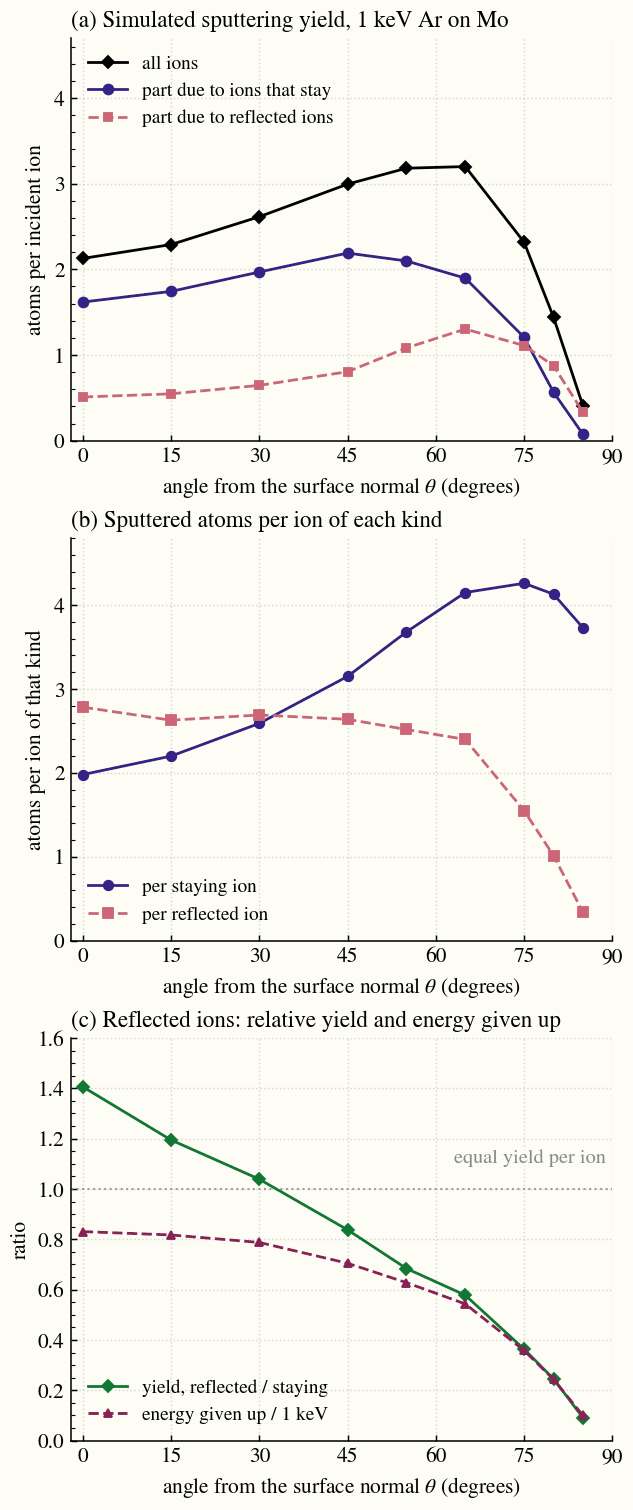

Reflected ions are usually booked as a loss to sputtering: they carry energy away, so they should remove fewer atoms than ions that stay. In this binary-collision simulation of 1 keV Ar on amorphous Mo, that holds only to the right of the point where the green curve in (c) crosses the dotted line.

How effective is the energy that a reflected ion does leave behind? Let $R$ be the green ratio and $\varepsilon$ the dark red one. A staying ion gives up its full 1 keV, so the sputtering per unit of energy given up, reflected relative to staying, is

$$\eta=\frac{R}{\varepsilon}.$$

At normal incidence I read $R=1.41\pm0.02$ and $\varepsilon=0.83\pm0.02$, hence

$$\eta(0^\circ)=\frac{1.41}{0.83}\approx1.70\pm0.05 .$$

The uncertainty is from reading alone, without the Monte Carlo scatter. Energy given up by a reflected ion is thus about 70% more effective, which more than offsets the 17% it takes away.

A plausible reason is location: an ion that returns has tended to turn back at shallow depth, while a staying ion buries more of its energy. Recoils driven outward on the exit path could also contribute; $\eta$ can't separate the two.

Now take the same quotient at 75°, where the two markers in (c) tell you the answer without a division. The advantage has gone. Over the same range the blue curve in (b) climbs, as expected if staying ions, too, now deposit their energy closer to the surface. A reflected ion sputters less here because it gives up less energy, not because that energy works less well.

The model omits electronic stopping, which would roughly halve the absolute yield at normal incidence; its effect on $\eta$ is not determined here. The most grazing points also depend on the impact-parameter cutoff.